Pupil-to-image polarisation matrix

1. Premises and conventions

The optical axis is z, and light travels towards +z. In the pupil space of the lens every ray runs parallel to z, so its electric field has two complex components, P = (Px, Py). On the image side each pupil point supplies one plane wave in a homogeneous, isotropic, lossless liquid of refractive index n. The unit vector along that wave is

k = (a, b, g), with a² + b² + g² = 1 and 0 < g ≤ 1.

The x and y axes are the same in the pupil and at the image. A pupil point is labelled by the direction cosines (a, b) of its image-side wave. The label is thus a direction and not a position: a wave that converges to the axial focus with a > 0 arrives from the side x < 0.

Write s = √(a² + b²) = √(1 − g²). The angle between wave and axis is θ, with cos θ = g and sin θ = s. The numerical aperture coordinate of the wave is n·s.

The meridional plane contains z and k. The premise of meridional rotation is that the lens turns the field together with the ray, by the angle θ, about the normal of this plane. Factors common to both polarisations, such as the scalar pupil amplitude and the aberration phase, multiply the final field and are set to 1 here.

The result to be derived is E = M P, with the matrix

M =
[ 1 − a²/(1+g)    −ab/(1+g) ]
[ −ab/(1+g)    1 − b²/(1+g) ]
[ −a    −b ]

The first column, Ex, is the image-side field of a unit x-polarised pupil field. The second column, Ey, belongs to a unit y-polarised pupil field. In this text Ex and Ey are vectors, not components.

2. First derivation: split the field into s and p parts

Take s > 0 first. Three unit vectors describe the geometry:

r = (a/s, b/s, 0), the radial direction in the pupil;
t = (−b/s, a/s, 0), the normal of the meridional plane;
p = (ga/s, gb/s, −s), the in-plane direction perpendicular to k.

Step 1. Follow the basis through the lens.
The rotation about t by θ leaves t unchanged. It carries z to z cos θ + r sin θ, which is (a, b, g) = k, as required. It carries r to r cos θ − z sin θ, which is (ga/s, gb/s, −s) = p. The s part of the field therefore keeps its direction t, and the p part turns from r to p.

Step 2. Resolve the pupil field.
The scalar products of the x unit vector with r and t are a/s and −b/s. For the y unit vector they are b/s and a/s. Hence

x = (a/s) r − (b/s) t,
y = (b/s) r + (a/s) t.

Step 3. Replace r by p.
By linearity the image-side fields are

Ex = (a/s) p − (b/s) t,
Ey = (b/s) p + (a/s) t.

Step 4. Write out the components of Ex.
The x component is (g a² + b²)/s². Insert b² = s² − a² to obtain

1 − a²(1 − g)/s².

Because s² = 1 − g² = (1 − g)(1 + g), the fraction (1 − g)/s² equals 1/(1 + g). The x component is therefore 1 − a²/(1+g).

The y component is (g ab − ab)/s² = −ab(1 − g)/s² = −ab/(1+g).

The z component is (a/s)(−s) = −a.

Step 5. Write out the components of Ey.
The x component is (g ab − ab)/s² = −ab/(1+g). The y component is (g b² + a²)/s² = 1 − b²/(1+g), by the same substitution with a and b exchanged. The z component is −b.

Step 6. Close the gap on the axis.
At s = 0 the vectors r and t are undefined, but the rotation angle is zero and the field must stay as it is. The matrix gives this: for a = b = 0 and g = 1 its upper two rows form the unit matrix and its last row vanishes. The result holds for every g in 0 < g ≤ 1.

3. Second derivation: build the rotation from two reflections

This route uses no azimuth and no s or p vectors in the calculation of the field. A reflection in the plane with unit normal u acts on a vector v as

v → v − 2u(u·v).

It preserves lengths and has determinant −1.

Step 1. Choose the two planes.
The first reflection has the normal z. The second has its normal along h = z + k. The squared length of h is 1 + 1 + 2g = 2(1 + g), which is positive, so the second reflection reads

v → v − h(h·v)/(1 + g).

Step 2. Follow the ray direction.
The first reflection turns z into −z. Since h·z = 1 + g, the second turns −z into −z + h = k. The pair of reflections carries the pupil ray into the image-side ray.

Step 3. Identify the product as the meridional rotation.
A vector normal to both z and k is also normal to h, so neither reflection changes it. The product preserves lengths and has determinant (−1)(−1) = +1. It is therefore a proper rotation that fixes the meridional normal and carries z to k. For s > 0 these properties leave one rotation: its action on z and on the normal is given, and length preservation with determinant +1 then settles its action on the third axis. For s = 0, h = 2z, both reflections coincide, and their product is the identity.

Step 4. Apply the product to a pupil field.
A pupil field v is perpendicular to z. The first reflection leaves it unchanged. In the second, h·v = k·v because z·v = 0. The image-side field is

E = v − (z + k)(k·v)/(1 + g).

Step 5. Insert the two unit fields.
For v = x, k·v = a. With z + k = (a, b, 1 + g) this gives

Ex = (1, 0, 0) − (a, b, 1+g) a/(1+g) = (1 − a²/(1+g), −ab/(1+g), −a).

For v = y, k·v = b, and

Ey = (0, 1, 0) − (a, b, 1+g) b/(1+g) = (−ab/(1+g), 1 − b²/(1+g), −b).

These are the columns of M.

4. Direct check of the columns

Use a² + b² = (1 − g)(1 + g) in each line.

Length:
|Ex|² = 1 − 2a²/(1+g) + a²(a² + b²)/(1+g)² + a²
= 1 + a²[−2 + (1 − g) + (1 + g)]/(1+g) = 1.

Orthogonality:
Ex·Ey = −2ab/(1+g) + ab(a² + b²)/(1+g)² + ab
= ab[−2 + (1 − g) + (1 + g)]/(1+g) = 0.

Transversality:
k·Ex = a − a(a² + b²)/(1+g) − ag = a[1 − (1 − g) − g] = 0.

Exchange of a and b gives |Ey| = 1 and k·Ey = 0. With Mᵀ the transpose of M, the first two lines say that MᵀM is the 2 × 2 unit matrix. It follows that |E|² = |P|² for any pupil polarisation, linear or elliptical, and that P = MᵀE recovers the pupil field.

5. What each route assumes

Both routes share four premises: rays parallel to z in the pupil space, one plane wave per pupil point in an isotropic liquid, a linear map from P to E, and a field that turns with the ray in the meridional plane.

The first route states the last premise for the two field parts. The s part keeps its direction, the p part turns from r to p, and both pass with the same complex transmission. Its intermediate steps need s > 0, so the axial point is treated separately.

The second route states the premise for space as a whole. The map is a length-preserving rotation with determinant +1, it fixes the meridional normal, and it carries z to k. The calculation divides by 1 + g alone, so the axial point needs no limit.

The first route shows what changes when the lens transmits the two parts unequally. With complex transmissions ts and tp,

Ex = tp(a/s) p − ts(b/s) t,
Ey = tp(b/s) p + ts(a/s) t.

The scalar product of Ex with the complex conjugate of Ey is then ab(|tp|² − |ts|²)/s². Away from the lines a = 0 and b = 0, orthogonality requires |tp| = |ts|. Transversality remains, because p and t are both perpendicular to k.

The second route shows why the meridional normal must be fixed. Suppose the lens also turned the pupil field by an angle χ about z before the meridional rotation. The matrix would be M R, where R is the 2 × 2 rotation by χ. Its columns are still orthonormal, since (MR)ᵀ(MR) = RᵀR is the unit matrix, and still transverse, since each is a combination of Ex and Ey. Orthonormality and transversality therefore do not determine M; the absence of this extra turn is a separate premise.

6. A dipole pole at the edge of the pupil

Consider an immersion lens of numerical aperture 1.35 at a vacuum wavelength of 193 nm. The liquid is a model liquid with an assumed refractive index of 1.44; the numbers below belong to this model. At the pupil edge

s = 1.35/1.44 = 0.9375, g = 0.3480, θ = 69.6°.

The dipole lies along x. Two points of one pole are followed, both on the pupil edge: the pole centre at azimuth 0°, and a point at azimuth ψ = 20°, where a = s cos ψ and b = s sin ψ.

Pole centre: a = s, b = 0. Here a²/(1+g) = 1 − g, so

Ex = (g, 0, −s) = (0.348, 0, −0.938),
Ey = (0, 1, 0).

The x-polarised field carries the fraction s² = 87.9 percent of its |E|² in the z component. The y-polarised field has no z component.

Point at 20°: a = 0.881, b = 0.321, and

Ex = (0.424, −0.210, −0.881),
Ey = (−0.210, 0.924, −0.321).

The equal cross terms −ab/(1+g) mix x and y, and the y-polarised field now carries the fraction b² = 10.3 percent of its |E|² in the z component.

7. From the matrix to two-beam contrast

Let the pole point illuminate a grating whose lines run along y. Its undiffracted order passes the pupil at (a, b). Let the wafer-scale pitch be

pitch = λ/(2na),

where λ is the vacuum wavelength. Neighbouring orders differ by λ/pitch = 2na in the numerical aperture coordinate along x, so one first order passes at (−a, b). The next orders on either side would have the x coordinates 3a and −3a. They fall outside the pupil, because 9a² + b² exceeds a² + b², which is the squared pupil radius. Two waves form the image. For the pole centre the pitch is 71.5 nm; for the point at 20° it is 76.1 nm.

Assume that both waves have unit amplitude and the same linear pupil polarisation P = (cos χ, sin χ), with χ measured from x. Let E1 and E2 be their real field vectors and Δ their phase difference, which grows by 2π over one pitch. The intensity, taken as |E|² in the liquid, is

|E1 + E2 exp(iΔ)|² = 2(1 + C cos Δ), with C = E1·E2.

C is the signed contrast. To find it, abbreviate

u = 1 − a²/(1+g), v = ab/(1+g), w = 1 − b²/(1+g).

The matrix columns for the two waves are

at (a, b): Ex = (u, −v, −a), Ey = (−v, w, −b);
at (−a, b): Ex = (u, v, a), Ey = (v, w, −b).

For x polarisation, Cx = u² − v² − a². The unit length u² + v² + a² = 1 turns this into Cx = 1 − 2v² − 2a².

For y polarisation, Cy = −v² + w² + b². The unit length v² + w² + b² = 1 turns this into Cy = 1 − 2v².

The mixed products are Ex(a, b)·Ey(−a, b) = uv − vw + ab and Ey(a, b)·Ex(−a, b) = −uv + vw − ab. They cancel in C, since both carry the factor cos χ sin χ. Therefore

C = Cx cos² χ + Cy sin² χ = 1 − 2a²b²/(1+g)² − 2a² cos² χ.

For a given pair of waves with a ≠ 0, C is largest at χ = 90°, which is polarisation along the lines.

At the pole centre, b = 0 and a = s. Then

y polarisation: C = 1;
x polarisation: C = 1 − 2s² = −0.758.

The negative sign means that the x-polarised image has its maxima where the y-polarised image has its minima, for the same phase Δ. The sign of 1 − 2s² changes at s = 1/√2, or a numerical aperture of n/√2 = 1.02 in the model liquid. The stated pupil edge lies above this value.

At the point at 20°:

y polarisation: C = 0.912;
x polarisation: C = −0.640;
polarisation along t of the pole point, χ = 90° + ψ: C = 0.731.

The last case is purely s-polarised in the wave at (a, b), but not in the wave at (−a, b), whose meridional plane is different. Its contrast is lower than that of y polarisation by 2a² sin² ψ.

An unpolarised pole is an equal incoherent sum of x and y polarisation. Its contrast is the mean of the two:

C = (Cx + Cy)/2 = 1 − 2a²b²/(1+g)² − a².

At the pole centre this becomes 1 − s² = g² = 0.121. At the point at 20° it is 0.136.

The x-polarised contrast falls through zero at a numerical aperture of 1.02 and is negative beyond it, while the y-polarised contrast stays at 1 and the unpolarised one falls but remains positive. Plotted is C for the pole centre against the numerical aperture of the lens, with n = 1.44 held fixed. The pole centre stays on the pupil edge throughout, and the pitch follows as λ/(2na), so that two waves form the image at every plotted aperture.

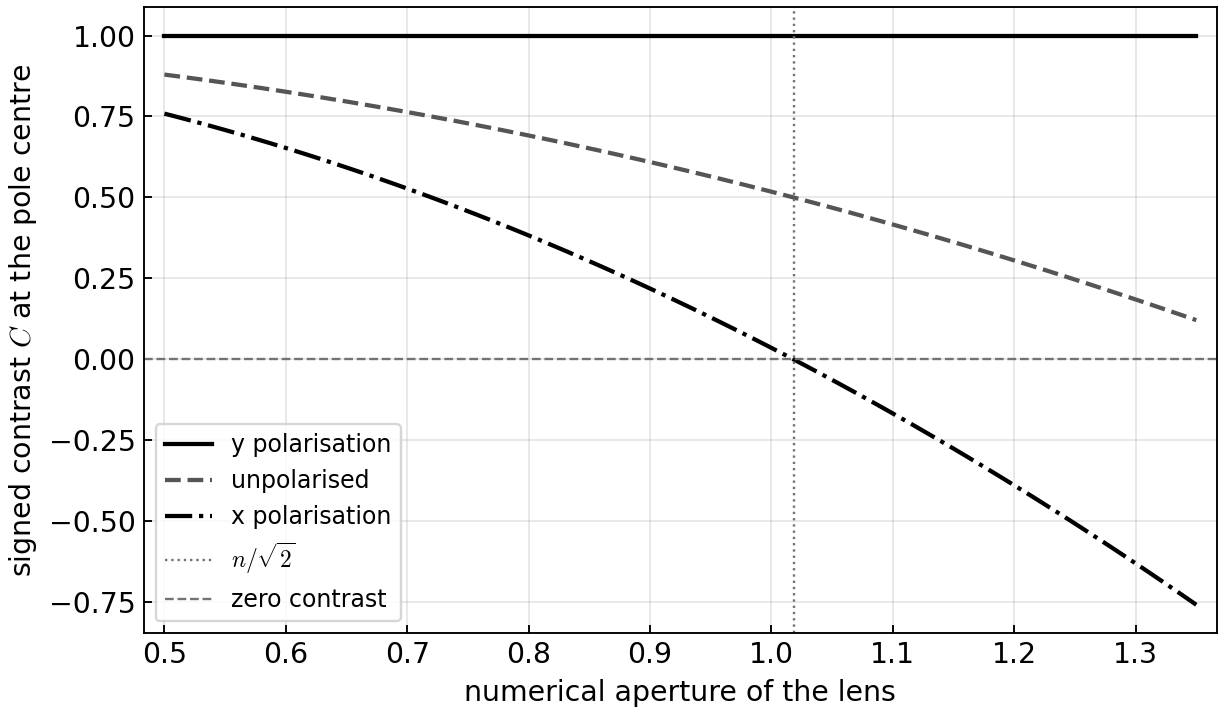

